Dear colleague,

You measure a heat capacity, and I count spin states. The seven problems below connect the two, from one tetrahedron to the residual entropy you would extract from calorimetry on Dy2Ti2O7.

Here is the model I assume for the compound. Each Dy moment has two states and sits on a corner shared by two tetrahedra. The tetrahedra are of two kinds, A and B, and every moment joins an A to a B. It points along the line between their centres. I write σ = +1 if it points from A to B, and σ = −1 if it points from B to A. Nearest neighbours interact with energy J σσ′, where J > 0. There is no applied field. N is the number of spins, ln is the natural logarithm, and R = NA kB. Molar entropies are per mole of Dy unless I say otherwise.

PROBLEM 1. One tetrahedron

Find the energy levels of one tetrahedron and the number of states in each. Can all tetrahedra reach the lowest level together?

Solution. Let M be the sum of the four σ. Since σ² = 1, the six pair products add up to (M² − 4)/2, so the energy is J(M² − 4)/2. Of the 16 states,

  6 have M = 0 and energy −2J,
  8 have M = ±2 and energy 0,
  2 have M = ±4 and energy 6J.

The lowest level has two spins of each sign. In an A tetrahedron σ = +1 points out, and in a B tetrahedron it points in, so for both kinds M = 0 means "two in, two out". This is the ice rule.

All tetrahedra can obey it together. The lattice has four sublattices, and each tetrahedron contains one site of each. Put σ = +1 on two sublattices and σ = −1 on the other two. Every bond belongs to one tetrahedron, so the ground states of the whole lattice are the states that obey the ice rule everywhere.

PROBLEM 2. Tetrahedra without loops

Join tetrahedra one at a time, each new one sharing a single corner with the cluster already built. How many states obey all the ice rules?

Solution. A new tetrahedron brings three new spins, hence 8 new settings. Whatever the sign of the shared spin, one of the three new spins must have that same sign and two the opposite sign. That leaves 3 settings out of 8. The fraction 3/8 = 6/16 is the same as for an isolated tetrahedron, so the constraints act independently. A cluster of n tetrahedra has 3n + 1 spins and

  W = 2^(3n+1) (3/8)^n = 2 · 3^n

allowed states. For two tetrahedra this is 18 states out of 2^7.

PROBLEM 3. The Pauling estimate

Apply the same independence to the full lattice and find the entropy.

Solution. Each tetrahedron has four spins and each spin belongs to two tetrahedra, so there are N/2 tetrahedra. Pauling's assumption is that each of them keeps the fraction 6/16 of the states, independently of the others:

  W ≈ 2^N (6/16)^(N/2) = (3/2)^(N/2).

With S = kB ln W, the entropy per spin is

  S0/N = (kB/2) ln(3/2) = 0.203 kB.

Per mole of Dy this is (R/2) ln(3/2) = 1.69 J/(mol K). A formula unit Dy2Ti2O7 holds two Dy, so per mole of formula units it is 3.37 J/(mol K).

PROBLEM 4. What a loop changes

Close L tetrahedra into a ring, each sharing one corner with the next and one with the previous. Compare the true count with the estimate.

Solution. Look at one tetrahedron and its two shared corners. If these have equal signs, the two free spins are fixed: 1 way. If they have opposite signs, the free spins must also be opposite: 2 ways. The count is therefore the trace of the L-th power of the matrix with rows (1, 2) and (2, 1). Its eigenvalues are 3 and −1, so

  W = 3^L + (−1)^L.

The ring has 3L spins, and the estimate gives 2^(3L) (3/8)^L = 3^L. The loop adds the term (−1)^L. For L = 6 the true count is 730 and the estimate is 729.

In our lattice A and B alternate along any path from tetrahedron to tetrahedron, so every closed loop has even L. Taken as an isolated ring, each such loop has one state more than the estimate.

PROBLEM 5. Two other lattices

Use the same estimate for (a) the kagome Ising antiferromagnet with nearest-neighbour coupling and (b) square ice, where arrows lie on the bonds of a square lattice and each vertex has two arrows in and two out.

Solution. Let a unit contain q spins, let n of its 2^q states be allowed, and let each spin belong to two units. There are 2N/q units, and the estimate becomes

  S0/(N kB) = ln 2 + (2/q) ln(n/2^q).

(a) A triangle has its lowest energy when its three spins are not all equal. So q = 3 and n = 6, and

  S0/(N kB) = ln 2 + (2/3) ln(3/4) = 0.501.

All triangles can satisfy this together: put σ = +1 on two of the three sublattices and σ = −1 on the third.

(b) A vertex has q = 4 and n = 6, as in the tetrahedron, so the entropy per arrow is again (kB/2) ln(3/2). There are two arrows per vertex, which gives W = 4 · 6/16 = 3/2 per vertex. Lieb's theorem for the large square lattice with periodic boundaries gives (4/3)^(3/2) = 1.540 per vertex. The estimate is lower by 2.6 percent.

PROBLEM 6. From counting to C/T

Extend the estimate to finite temperature, and find the area under C/T.

Solution. Measure energies from the ice-rule level, so that the three levels lie at 0, 2J and 8J. Let κ = J/(kB T). Each tetrahedron now contributes an average Boltzmann factor z/16 in place of 6/16:

  Z ≈ 2^N (z/16)^(N/2),  z = 6 + 8 exp(−2κ) + 2 exp(−8κ).

With primes for derivatives with respect to κ, the molar entropy and heat capacity are

  S/R = ln 2 + (1/2) ln(z/16) − (κ/2)(ln z)′,
  C/R = (κ²/2)(ln z)″.

Since dT/T = −dκ/κ, the area under C/T from T = 0 to infinity is

  (R/2) ∫ κ (ln z)″ dκ = (R/2) [κ (ln z)′ − ln z],

taken from κ = 0 to κ = ∞. There z runs from 16 to 6 and κ (ln z)′ vanishes at both ends. The area is (R/2) ln(16/6) = 4.08 J/(mol K), and

  R ln 2 − (R/2) ln(8/3) = (R/2) ln(3/2).

In this estimate, the entropy missing from the area under C/T is the Pauling entropy.

Temperature, in units of J/kB, runs along the logarithmic horizontal axis of the figure, and the curve is the molar entropy S/R of this estimate. On cooling, the entropy falls from near ln 2 and levels off at the Pauling value (1/2) ln(3/2).

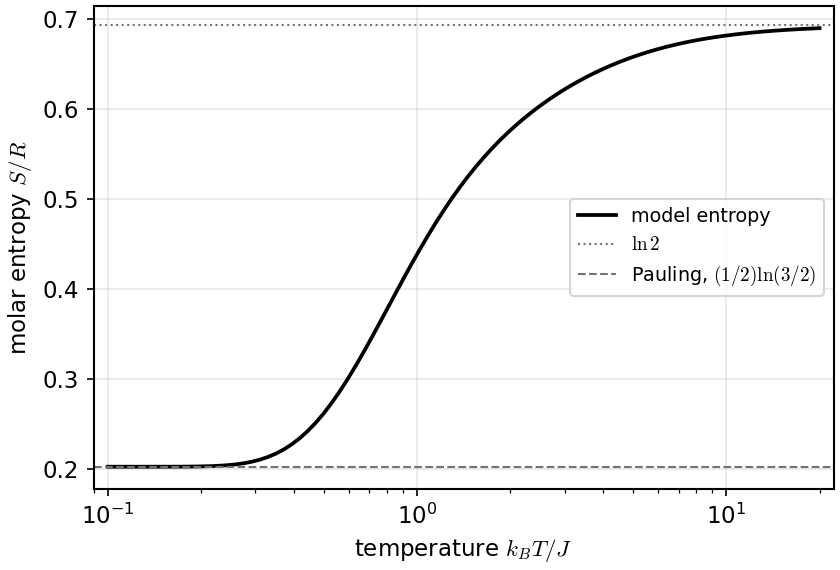

Your curve stops at some temperature T2. At κ = 0, (ln z)″ = 6, so to leading order at high temperature C = 3Rκ², which falls as 1/T². For such a tail the integral of C/T from T2 to infinity is C(T2)/2.

PROBLEM 7. Calorimetry on Dy2Ti2O7

Take these made-up readings of the magnetic heat capacity, with the lattice part already subtracted, per mole of formula units:

  integral of C/T from 0.2 K to 12 K: 7.94 ± 0.12 J/(mol K),
  C at 12 K: 0.29 J/(mol K), taken as free of error.

Assume that the spins were in equilibrium at every reading and that their entropy tends to R ln 2 per mole of Dy at high temperature. Find the entropy left at 0.2 K and compare it with the Pauling value.

Solution. Divide by two to get values per mole of Dy:

  full entropy R ln 2: 5.76 J/(mol K)
  measured integral: 3.97 J/(mol K)
  tail above T2, C(T2)/2: 0.072 J/(mol K)

The first line minus the other two leaves

  S = 1.72 ± 0.06 J/(mol K).

The Pauling value is 1.69 J/(mol K). The difference is smaller than the uncertainty, while zero residual entropy lies more than twenty uncertainties away. If you forget to divide by two, R ln 2 minus the integral comes out negative, which no count of states allows.

The two ends of the window can be checked with Problem 6 and an assumed coupling J/kB = 1.1 K. In this model the entropy gained above 12 K is 0.0817 J/(mol K), and half the heat capacity there is 0.0715 J/(mol K). At 0.2 K the model entropy exceeds its zero-temperature value by 0.0011 J/(mol K). The error of the tail rule and this excess, even added together, are smaller than the uncertainty of S.

Since the readings are made up, the agreement tests the procedure and not the compound. For your own data, the working formula per mole of Dy is

  S(T1) = R ln 2 − ∫ (C/T) dT − C(T2)/2,

with C per mole of Dy and the integral from T1 to T2. The number to hold it against is (R/2) ln(3/2).